Dear colleague,

Take a film surface in one fixed atomic configuration, with $M$ candidate events: hops of adatoms and arrivals from the vapour. Candidate $i$ has a constant rate $k_i$, meaning that it occurs in a short interval $dt$ with probability $k_i\,dt$, independently of the past. Every rate obeys $0\le k_i\le k_{\max}$, and the total rate

$$R=\sum_{i=1}^{M}k_i$$

is positive. Two statements follow.

1. The waiting time $T$ to the next event has the density $R\,e^{-Rt}$ and the mean $1/R$. The event is candidate $i$ with probability $k_i/R$, independently of $T$.
2. A rejection scheme draws one candidate uniformly from the $M$ and accepts it with probability $k_i/k_{\max}$. The number $N$ of trials per executed event, counting the accepted one, has the mean
$$G=\langle N\rangle=\frac{M\,k_{\max}}{R}.$$

A rejection-free scheme executes an event at every draw, so $G$ is its event gain. I derive both statements twice: first by counting trials, then by following time.

## First derivation: count the trials

**Number of trials.** A trial selects candidate $i$ with probability $1/M$ and then accepts it with probability $k_i/k_{\max}$. The probability that a trial is accepted is therefore

$$p=\sum_{i=1}^{M}\frac1M\,\frac{k_i}{k_{\max}}=\frac{R}{M\,k_{\max}}.$$

A rejected trial leaves the configuration unchanged, so the next trial has the same $p$. The first acceptance falls on trial $n$ with probability $p(1-p)^{n-1}$. For $p<1$, set $q=1-p$ and differentiate the geometric series $\sum_{n\ge0}q^n=1/(1-q)$:

$$\langle N\rangle=p\sum_{n=1}^{\infty}n\,q^{n-1}=\frac{p}{(1-q)^2}=\frac1p=\frac{M\,k_{\max}}{R}.$$

For $p=1$ the first trial is accepted, and $\langle N\rangle=1$ agrees with the same formula.

**A clock for the trials.** Let trials occur at the constant rate $\Lambda=M\,k_{\max}$, so that the gaps between them are independent and have the density $\Lambda e^{-\Lambda t}$. To first order in $dt$, the probability that candidate $i$ is executed in $dt$ is

$$\Lambda\,dt\;\frac1M\;\frac{k_i}{k_{\max}}=k_i\,dt .$$

The scheme thus gives every candidate its prescribed rate, and its waiting time is that of the growth model.

**Waiting time.** Let $g_n(t)$ be the density of the time of trial $n$. It starts from $g_1=\Lambda e^{-\Lambda t}$, and adding one gap gives

$$g_{n+1}(t)=\int_0^t g_n(s)\,\Lambda e^{-\Lambda(t-s)}\,ds .$$

By induction,

$$g_n(t)=\frac{\Lambda^n t^{n-1}}{(n-1)!}\,e^{-\Lambda t}.$$

The gaps are independent of the draws. Averaging over the number of trials gives the density of $T$:

$$f(t)=\sum_{n=1}^{\infty}p(1-p)^{n-1}g_n(t)
=p\Lambda e^{-\Lambda t}\sum_{n=1}^{\infty}\frac{[(1-p)\Lambda t]^{n-1}}{(n-1)!}
=p\Lambda\,e^{-p\Lambda t}.$$

Since $p\Lambda=R$, this is $f(t)=R\,e^{-Rt}$, and its mean is

$$\langle T\rangle=\int_0^\infty t\,R\,e^{-Rt}\,dt=\frac1R .$$

**Which event.** The probability that the first acceptance falls on trial $n$ and executes candidate $i$ is

$$(1-p)^{n-1}\frac{k_i}{M\,k_{\max}}=\left[p(1-p)^{n-1}\right]\frac{k_i}{R}.$$

The product form shows that the choice of event is independent of $N$. It is also independent of the gaps, hence of $T$. Both statements are proved.

## Second derivation: follow the time

**Waiting time.** Let $S(t)$ be the probability that no event has occurred by time $t$. To remain without an event until $t+dt$, the surface must first survive to $t$ and then pass through $dt$ without an event:

$$S(t+dt)=S(t)\,(1-R\,dt)+o(dt).$$

This gives $dS/dt=-RS$ with $S(0)=1$, hence $S(t)=e^{-Rt}$. The density of $T$ is $-dS/dt=R\,e^{-Rt}$, and

$$\langle T\rangle=\int_0^\infty S(t)\,dt=\frac1R .$$

**Which event.** Candidate $i$ is the first to occur, between $t$ and $t+dt$, with probability $S(t)\,k_i\,dt$. This equals $[R\,e^{-Rt}dt]\,[k_i/R]$, so the choice has probability $k_i/R$ and is independent of $T$.

**Null events.** Give each candidate a companion process that changes nothing on the surface. Its rate is $k_{\max}-k_i\ge0$, and it runs independently of the real events. The real and null processes together have the total rate

$$\sum_{i=1}^{M}\left[k_i+(k_{\max}-k_i)\right]=M\,k_{\max}.$$

Apply the selection rule just derived to this enlarged set. The next occurrence is the real event $i$ with probability

$$\frac{k_i}{M\,k_{\max}}=\frac1M\,\frac{k_i}{k_{\max}},$$

and it is the null event of candidate $i$ with probability

$$\frac{k_{\max}-k_i}{M\,k_{\max}}=\frac1M\left(1-\frac{k_i}{k_{\max}}\right).$$

These are the probabilities of an accepted and a rejected trial. A null event leaves all rates as they were, so successive occurrences up to the first real event reproduce successive trials.

**Number of trials.** The null events have the total rate $a=M\,k_{\max}-R$. In a span of given length $t$ their mean number is $at$. The waiting time $T$ is set by the real events alone and is independent of the null events, so the mean number of rejections before the first real event is $a\langle T\rangle=a/R$. Adding the accepted trial,

$$\langle N\rangle=1+\frac{M\,k_{\max}-R}{R}=\frac{M\,k_{\max}}{R}.$$

No geometric series was needed. The distribution agrees with the first derivation as well: the probability of $m$ rejections is

$$\int_0^\infty\frac{(at)^m}{m!}e^{-at}\,R\,e^{-Rt}\,dt=\frac{R\,a^m}{(a+R)^{m+1}}=p(1-p)^m .$$

## What each route assumes

Both routes assume a finite list of candidates, rates that depend on the present configuration and stay constant until it changes, and a ceiling that no rate exceeds.

The first route obtains $\langle N\rangle$ from uniform, independent draws alone, without any clock. Its waiting-time law further assumes exponential gaps between trials. If each trial instead advances the clock by the fixed amount $1/\Lambda$, the mean wait is still $\langle N\rangle/\Lambda=1/R$. The variance of $N$ is $(1-p)/p^2$, so the variance of the wait becomes $(1-p)/R^2$ in place of $1/R^2$.

The second route obtains the waiting time from the rates alone, without any trials. Its trial count further assumes that the null events are independent of the real ones. Its survival equation also shows what constant rates contribute: if the temperature is ramped during the wait and $R$ depends on time, the same equation gives $S(t)=\exp[-\int_0^t R(t')\,dt']$, and the exponential law with constant $R$ no longer follows.

## Drawing the time step

Draw $u$ uniformly between 0 and 1 and advance the clock by

$$\Delta t=-\frac{\ln u}{R}.$$

The condition $\Delta t>t$ means $u<e^{-Rt}$, which has probability $e^{-Rt}$, as required. Select the event with a second, independent random number, using the probabilities $k_i/R$.

For a given sequence of configurations with total rates $R_1,\dots,R_n$, the waits are independent. The elapsed time has the mean $\sum_j1/R_j$ and the variance $\sum_j1/R_j^2$. Replacing each random step by $1/R_j$ keeps this mean and removes this variance.

## A model of Ag(111) growth at 150 K

Take a triangular lattice of 40000 sites as a model of the growing Ag(111) surface. All rates below belong to this model. A hop with barrier $E$ has the rate

$$k=\nu\,e^{-E/(k_BT)},$$

with an assumed attempt frequency $\nu$ of 10¹² $\mathrm{s^{-1}}$. The assumed barriers are 0.1 eV for a hop on a terrace, 0.2 eV for a hop down over a step and 0.3 eV for a hop along an island edge. Atoms arrive at an assumed rate $F$ of 0.01 $\mathrm{s^{-1}}$ per site. The hop rates are then 4.37 × 10⁸, 1.91 × 10⁵ and 83.3 $\mathrm{s^{-1}}$, in the same order. The terrace rate is the largest in the model and serves as $k_{\max}$.

Consider three assumed snapshots.

- **A:** Three free adatoms have six hops each, of which 16 stay on the terrace and 2 lead down over a step. There are also 2000 edge hops and one arrival candidate per site, so $M$ is 42018.
- **B:** The free adatoms have been captured. The edge hops, assumed equal in number to those in A, and the arrivals remain, so $M$ is 42000.
- **C:** No atom can hop in the model. The arrivals remain, and $M$ equals the number of sites.

| Snapshot | $R$ in $\mathrm{s^{-1}}$ | Mean step $1/R$ in s | Gain $G$ | $G$ with arrivals bundled |
|---|---|---|---|---|
| A | 6.99 × 10⁹ | 1.43 × 10⁻¹⁰ | 2630 | 126 |
| B | 1.67 × 10⁵ | 5.99 × 10⁻⁶ | 1.10 × 10⁸ | 5.23 × 10⁶ |
| C | 400 | 0.00250 | 4.37 × 10¹⁰ | 1.09 × 10⁶ |

With separate arrivals, the gain grows from A to B and from B to C because $R$ falls by a larger factor than $M$ while the ceiling stays fixed. In C each candidate has the rate $F$, so $G=k_{\max}/F$.

The comparison of the gains in A, B and C with separate arrivals is extended here to other temperatures, with the three candidate lists, the barriers, $\nu$ and $F$ held fixed and the terrace rate at each temperature as the ceiling; the vertical line marks the 150 K of the table. The gain in A stays nearly constant, because terrace hops dominate $R$ and set the ceiling as well, while the gain in C rises with the terrace rate. The curve for B nearly coincides with that for C at low temperature, where arrivals dominate $R$, then passes through a maximum and falls as the edge hops take over.

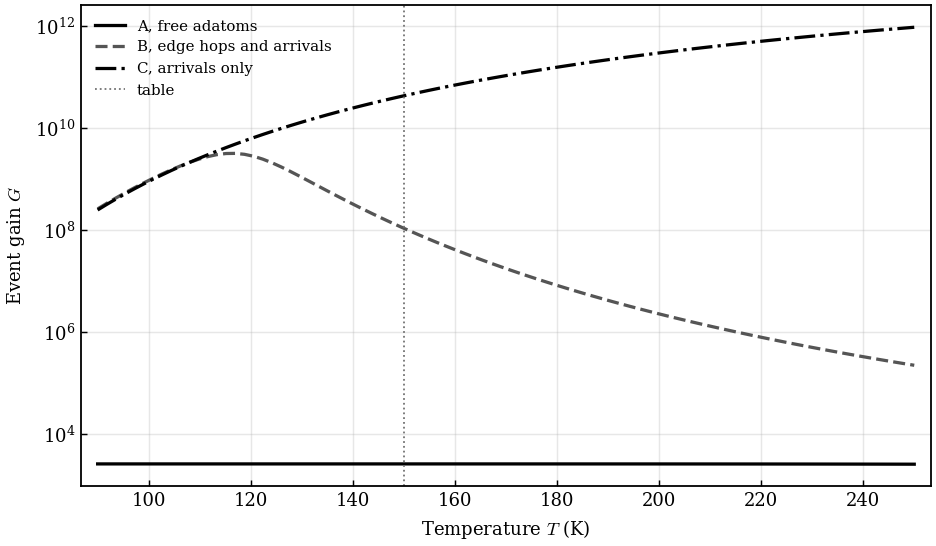

The last column lists all arrivals as one candidate with the rate $F$ times the number of sites, which stays below $k_{\max}$ here. Once this candidate is accepted, the landing site is drawn uniformly, so each site keeps its rate $F$. Bundling leaves $R$ and the physical time step unchanged but shortens the list. The gain thus measures a rejection scheme with a stated list and ceiling, while $1/R$ belongs to the growth model.

The ceiling matters in the same way. If it is lowered in B to the edge-hop rate, the largest rate present there, the gain with separate arrivals falls to 20.9. In C, lowering it to $F$ gives $G=1$. In general $R\le M\,k_{\max}$, hence $G\ge1$, with equality when every candidate has the rate $k_{\max}$.

Shadowing by tall columns enters through unequal arrival rates $F_i$. Both derivations allow unequal rates, so $R$ contains $\sum_iF_i$ in place of $F$ times the number of sites. A fully shaded site left in the list counts in $M$ and adds nothing to $R$.

## Trials for one deposited layer

Suppose the list is kept at the length of snapshot A by filling it with entries of rate zero when necessary, and the ceiling stays at the terrace rate. Trials then occur at the constant rate $M\,k_{\max}$, whatever the surface does. In the time $1/F$, which is 100 s here, the mean arrival is one atom per site. The mean number of trials in that time is

$$\frac{M\,k_{\max}}{F},$$

or 1.83 × 10¹⁵ for this model.

Computing time also depends on the cost of a draw. Let a trial cost $c_t$ and a rejection-free event cost $c_f$, including the update of its rate list. In a given configuration the rejection scheme costs $G\,c_t$ per event on average, so the rejection-free scheme is cheaper when $c_f/c_t<G$. The corresponding ratio of computing times is $G\,c_t/c_f$; it equals the event gain when the two costs are equal.